# Leakage of a depleted amorphous silicon-germanium layer after a bias step

## Question

A hydrogenated amorphous silicon-germanium layer of thickness $d=$ 500 nm lies between two contacts that inject no carriers. At $t=0$ a reverse bias of 5 V is applied and then held. The temperature is 300 K. Find the leakage current density at $t=$ 10 ms.

**Model.** The parameters below are assumed, so the results belong to this model layer.

- The mobility gap is $E_g=E_c-E_v=$ 1.4 eV (assumed).
- The density of gap states is constant, $g=$ 10¹⁶ eV⁻¹ cm⁻³ (assumed).
- A state at energy $E$ emits an electron at the rate $e_n=\nu_n e^{-(E_c-E)/kT}$ if filled, and a hole at the rate $e_p=\nu_p e^{-(E-E_v)/kT}$ if empty. The prefactors are $\nu_n=$ 10¹² s⁻¹ and $\nu_p=$ 10¹¹ s⁻¹ (assumed), independent of field.
- Let $E^*$ be the energy at which $e_n=e_p$. At $t=0$ the layer is neutral, with its states filled below a level $E_F$ and empty above it. The level $E_F$ lies 0.3 eV above $E^*$ (assumed).
- For $t>0$ there is no capture. Each emitted carrier reaches its contact in a time short compared with $t$.
- The relative permittivity is 13 (assumed) and uniform.

Here $q>0$ is the elementary charge, $G$ counts electron-hole pairs per volume and time, and $J$ is the magnitude of the current density.

**The field keeps its direction.** No state changes its charge by more than $q$, so the space charge density is at most $qgE_g$ in magnitude. It is uniform, and it lowers the field at one contact by at most $qgE_gd/2\varepsilon$. The field therefore keeps one sign throughout if the bias exceeds $qgE_gd^2/2\varepsilon=$ 2.44 V, which it does.

## An attempt that is wrong

**The following answer is wrong and is shown for its error.**

*W1.* Emission alone changes the occupation $f$ of a state:

$$\frac{df}{dt}=-e_nf+e_p(1-f).$$

*W2.* The bias is constant at $t=$ 10 ms, so $df/dt=0$ and

$$f=f_s=\frac{e_p}{e_n+e_p}.$$

*W3.* Each state then generates pairs at the rate $e_nf_s=e_ne_p/(e_n+e_p)$. Put $E=E^*+kT\,x$. Then $e_n=e_0e^{x}$ and $e_p=e_0e^{-x}$, with

$$e_0=\sqrt{\nu_n\nu_p}\;e^{-E_g/2kT}.$$

The integral over energy is

$$G=g\,kT\,e_0\int_{-\infty}^{\infty}\frac{dx}{2\cosh x}=\frac{\pi}{2}\,g\,kT\sqrt{\nu_n\nu_p}\;e^{-E_g/2kT}.$$

*W4.* With full collection, $J=qGd$. The numbers are $e_0=$ 0.550 s⁻¹, $G=$ 2.23 × 10¹⁴ cm⁻³ s⁻¹ and

$J=$ 1.79 × 10⁻⁹ A cm⁻² at $t=$ 10 ms. **(Wrong.)**

## The symptom

The answer would be the same at any other time after the step. Test it on the state at $E^*$, where the integrand in W3 has its maximum. There $e_n=e_p=e_0$, and W2 demands $f=1/2$.

This state lies below $E_F$, so it starts filled. With $f(0)=1$ the equation in W1 gives

$$f(t)=\tfrac12\left(1+e^{-2e_0t}\right).$$

At $t=$ 10 ms this is 0.995, not one half. The time constant $1/2e_0$ is 0.909 s, longer than the time that has passed. The state has hardly begun to approach the occupation that the attempt gives it.

## The faulty line

**The fault is in W2.** A constant bias does not imply a constant occupation. The condition $df/dt=0$ needs $(e_n+e_p)t\gg1$ for the states that matter, and the symptom shows that this fails.

W1 is correct. W3 and W4 are correct for the steady state, and their result is kept below as

$$J_s=\frac{\pi}{2}\,q\,d\,g\,kT\,e_0 .$$

## The mended derivation

**Step 1: occupation.** The rates are constant after the step, so W1 has the solution

$$f(t)=f_s+(f_0-f_s)\,e^{-(e_n+e_p)t},$$

where $f_0=1$ below $E_F$ and $f_0=0$ above it.

**Step 2: current.** Away from the steady state, electrons and holes are emitted at different rates and must be counted separately. By the Shockley-Ramo theorem, a carrier that travels a distance $z$ to its contact at fixed bias sends the charge $qz/d$ through the circuit. Emission is uniform over the thickness, so the mean of $z/d$ is $1/2$ for either carrier:

$$J(t)=\frac{qd}{2}\int g\left[e_nf+e_p(1-f)\right]dE .$$

In the steady state both terms integrate to $G$, and $J=qGd$ returns.

**Step 3: scaled form.** Let $\tau=e_0t$ and $x_F=(E_F-E^*)/kT$. In units of $e_0$, the bracket is

$$\frac{1}{\cosh x}+2\sinh x\,(f_0-f_s)\,e^{-2\tau\cosh x}.$$

Since $f_s=\frac12(1-\tanh x)$,

$$f_0-f_s=\tfrac12\left[\sigma(x)+\tanh x\right],$$

with $\sigma=+1$ for $x<x_F$ and $\sigma=-1$ for $x>x_F$.

The part with $\sigma$ integrates directly, because $\sinh x\,e^{-2\tau\cosh x}$ is the derivative of $-e^{-2\tau\cosh x}/2\tau$. It gives $-e^{-2\tau\cosh x_F}/\tau$. The part with $\tanh x$ is even in $x$. Division by the steady integral, which equals $\pi$, gives

$$\frac{J(t)}{J_s}=1+\frac{2}{\pi}\int_0^\infty\sinh x\,\tanh x\;e^{-2\tau\cosh x}\,dx-\frac{e^{-2\tau\cosh x_F}}{\pi\tau}.$$

The limits of the energy integral were extended beyond the band edges. The edges lie at $x_c=\ln(\nu_n/e_0)$ and $-x_v=-\ln(\nu_p/e_0)$. The bracket is at most $2e^{-|x|}$ beyond them, so the extension adds at most $2(e^{-x_c}+e^{-x_v})=$ 1.21 × 10⁻¹¹ to an integral whose steady value is $\pi$.

**Step 4: early times.** Use $\sinh x\tanh x=\sinh x-e^{-x}\tanh x$. Then

$$2\int_0^\infty\sinh x\tanh x\,e^{-2\tau\cosh x}dx=\frac{e^{-2\tau}}{\tau}-2\int_0^\infty e^{-x}\tanh x\,e^{-2\tau\cosh x}dx .$$

For $\tau\to0$ the last integral tends to $\pi/2-1$. The right side therefore tends to $1/\tau-2-(\pi-2)=1/\tau-\pi$, up to terms that vanish with $\tau$. The $-\pi$ cancels the steady term.

If also $2\tau\cosh x_F\gg1$, the states near $E_F$ have already emptied and the last term of Step 3 drops out. What remains is

$$J(t)\simeq\frac{J_s}{\pi e_0t}=\frac{q\,g\,kT\,d}{2t},\qquad e_0t\ll1\ll2e_0t\cosh x_F .$$

The gap and the prefactors have cancelled. In this window the current measures the emptying of filled states.

**Step 5: number.** At $t=$ 10 ms, $\tau=$ 0.00550 and $2\tau\cosh x_F=$ 603, so the early form applies. It gives 1.04 × 10⁻⁷ A cm⁻². The full expression of Step 3 gives

$J=$ **1.04 × 10⁻⁷ A cm⁻²** at $t=$ 10 ms.

**Check by the moving level.** Between $E^*$ and $E_F$, the states with $e_nt>1$ have largely emptied. The boundary $e_nt=1$ lies at

$$E_d(t)=E_c-kT\ln(\nu_nt).$$

At the time asked for, it is 0.595 eV below $E_c$. The level $E_F$ is 0.430 eV below $E_c$ and $E^*$ is 0.730 eV below, so the boundary lies between them. It sinks at the rate $kT/t$ and releases $g\,kT/t$ electrons per volume and time. Each contributes $q/2$ on average, and the layer thickness $d$ turns this into $qg\,kT\,d/2t$, in agreement with Step 4.

## Size of the error

The right current at 10 ms is 57.9 times the attempted one. The wrong answer is too small by 1.02 × 10⁻⁷ A cm⁻². The full expression gives the following values at this and later times.

| Time after the step | Steady value (A cm⁻²) | Current $J(t)$ (A cm⁻²) | $J(t)/J_s$ |
|---|---|---|---|
| 10 ms | 1.79 × 10⁻⁹ | 1.04 × 10⁻⁷ | 57.9 |
| 100 ms | 1.79 × 10⁻⁹ | 1.06 × 10⁻⁸ | 5.92 |
| 1 s | 1.79 × 10⁻⁹ | 2.04 × 10⁻⁹ | 1.14 |
| 10 s | 1.79 × 10⁻⁹ | 1.79 × 10⁻⁹ | 1.00 |

At 10 s the steady value agrees with the full expression to better than one part in a thousand. The formula $J=qGd$ answers the question at that time, but not at 10 ms.

The current first falls as $1/t$ and then levels off at the steady value $J_s$; the two limiting forms cross at $t=1/\pi e_0=$ 0.579 s. The plot shows the full expression of Step 3 with both limits against the time after the step, for $E_g=$ 1.4 eV, $T=$ 300 K, $d=$ 500 nm and $E_F$ held 0.3 eV above $E^*$. At the time asked for, the full expression lies on the early form and far above $J_s$.

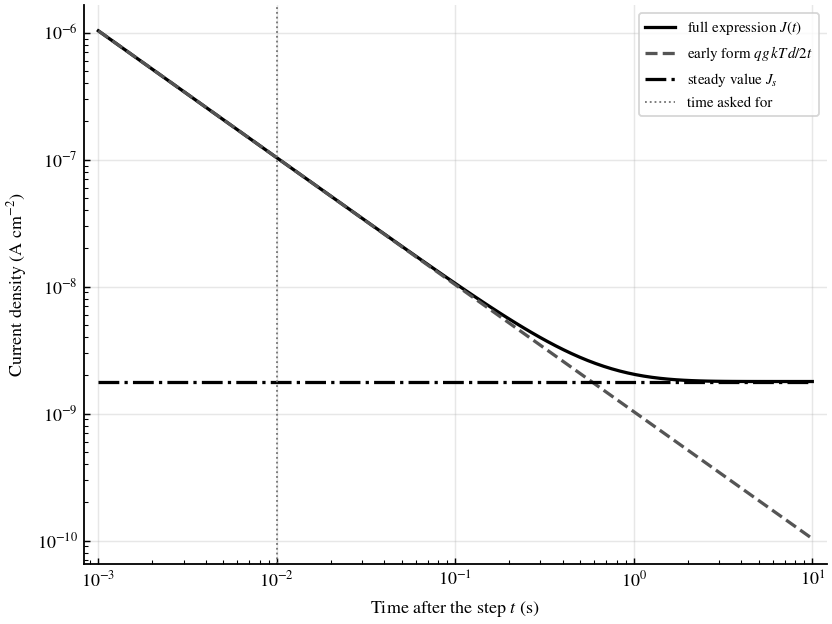

The gap sets the waiting time through $1/e_0\propto e^{E_g/2kT}$. For a second model layer with an assumed gap of 1.7 eV and the same prefactors and temperature, $1/e_0$ is 331 times as long. At equal $x_F$, each ratio $J/J_s$ is then reached later by this factor. The narrower gap of the silicon-germanium model thus raises the steady leakage and shortens the wait for it by the same factor, if $g$ and $d$ are also equal.